\section*{Laughlin edge states: a wrong count and its repair}

My first count below is \textbf{wrong}: it counts compositions instead of partitions.

I take $N$ spin-polarised electrons in the lowest Landau level on a cylinder of circumference $L$, with axis $x$ and magnetic length $\ell$. The orbitals are $z^m e^{-x^2/2\ell^2}$, where $z=e^{2\pi(x+iy)/L}$ and $m$ is the momentum in units of $2\pi\hbar/L$. Keeping $m\ge0$ leaves one free edge. Zero-energy states of the repulsive pseudopotential $V_1$ vanish at least as the cube of each pair separation, so, dropping Gaussians,
\begin{equation}
\Psi=S(z_1,\dots,z_N)\prod_{i<j}(z_i-z_j)^3 \label{zero}
\end{equation}
with $S$ a symmetric polynomial. The $\nu=1/3$ Laughlin state has $S=1$ and momentum $3N(N-1)/2$. I want the number of independent states with excess momentum $n=\deg S$.

\paragraph{Wrong attempt.}
The power sums $P_k=\sum_i z_i^k$, $1\le k\le N$, generate the symmetric polynomials, and each adds momentum $k$. I apply them successively and sort the states by the last factor applied:
\begin{equation}
c(n)=\sum_{k=1}^{\min(n,N)}c(n-k),\qquad c(0)=1.\qquad\text{(wrong count)} \label{fault}
\end{equation}
This gives
\begin{equation}
\sum_n c(n)q^n=\frac{1}{1-q-\dots-q^N},
\end{equation}
and the wrong answer of $2^{n-1}$ states for $1\le n\le N$.

\paragraph{Symptom.}
For $N=2$, $n=4$ I get 5 states. But the total momentum is $7$, and that entire sector contains 4 Slater determinants:
\[
(m_1,m_2)=(7,0),\ (6,1),\ (5,2),\ (4,3).
\]
My subspace is larger than the space containing it.

\paragraph{Faulty line.}
Equation~\eqref{fault} treats different orderings as different states, although $P_1P_2=P_2P_1$. It counts each product $\prod_kP_k^{a_k}$ a total of $(\sum_k a_k)!/\prod_k a_k!$ times.

\paragraph{Mended derivation.}
By the fundamental theorem on symmetric polynomials and Newton's identities, $S$ is a unique polynomial in $P_1,\dots,P_N$. The products with $\sum_k ka_k=n$ therefore form a basis, labelled by the partitions of $n$ into parts at most $N$. Their number $p_N(n)$ follows by summing each $a_k$ independently:
\begin{equation}
\sum_n p_N(n)q^n=\prod_{k=1}^N\sum_{a_k\ge0}q^{ka_k}=\prod_{k=1}^N\frac{1}{1-q^k}. \label{right}
\end{equation}
For $n\le N$ this is the unrestricted partition number $p(n)$. If I model a Jain edge by $r$ independent co-propagating boson branches, each at fixed charge, their generating functions multiply to the $r$th power of \eqref{right} with $N\to\infty$.

Now $p_2(4)=3$. As a check, cubic vanishing imposes one condition, $\sum(m_1-m_2)b_{m_1m_2}=0$, on the four determinant coefficients $b_{m_1m_2}$, leaving three states.

\paragraph{Size of the error.}
I cut the Laughlin state of 12 electrons in the middle, so that part $A$ holds the orbitals $0\le m\le 16$. I select $N_A=6$ electrons in $A$, with momentum $45+n$.

Expand the state in Slater determinants of the remaining coordinates. Each coefficient has the form \eqref{zero} in the first $N_A$ coordinates, so the coefficient matrix between determinants of the two groups has rank at most $p_{N_A}(n)$. The orbital cut keeps a submatrix, whose rank is the number of entanglement levels. Orbital normalisation merely rescales rows and columns, so for any $L$ there are at most $p_{N_A}(n)$ levels.

\begin{center}
\begin{tabular}{lccccccc}
$n$ & 0 & 1 & 2 & 3 & 4 & 5 & 6\\
\hline
$c(n)$, wrong & 1 & 1 & 2 & 4 & 8 & 16 & 32\\
$p_{N_A}(n)$ & 1 & 1 & 2 & 3 & 5 & 7 & 11
\end{tabular}
\end{center}

The rows agree through $n=2$, so a check stopping there misses the slip. At $n=6$ I predicted at least 21 levels that do not exist, an overcount by a factor of at least $32/11\approx 2.91$.

The gap between the two counts opens at $n=3$ and widens at every further step in the plot, which shows both against $n$ on a logarithmic scale for $N_A=6$. From $n=1$ on, my wrong count $c(n)$ follows the straight line $2^{n-1}$, while $p_{N_A}(n)$, the upper bound on the number of entanglement levels, grows more slowly beyond $n=2$.

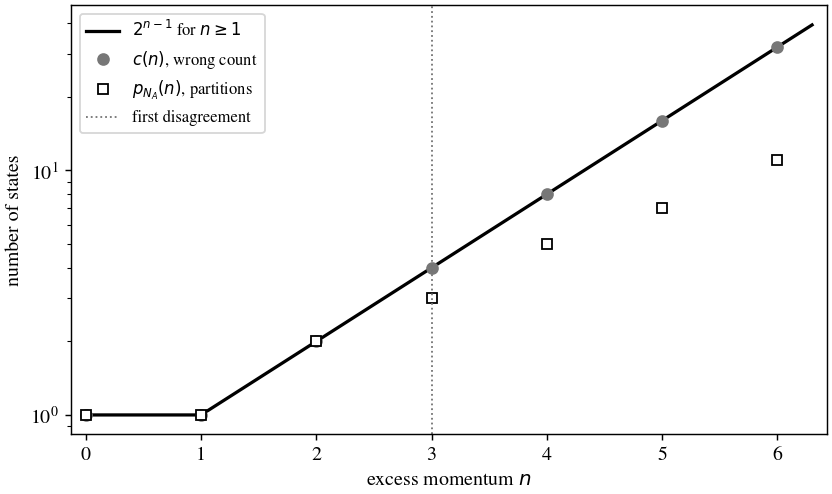

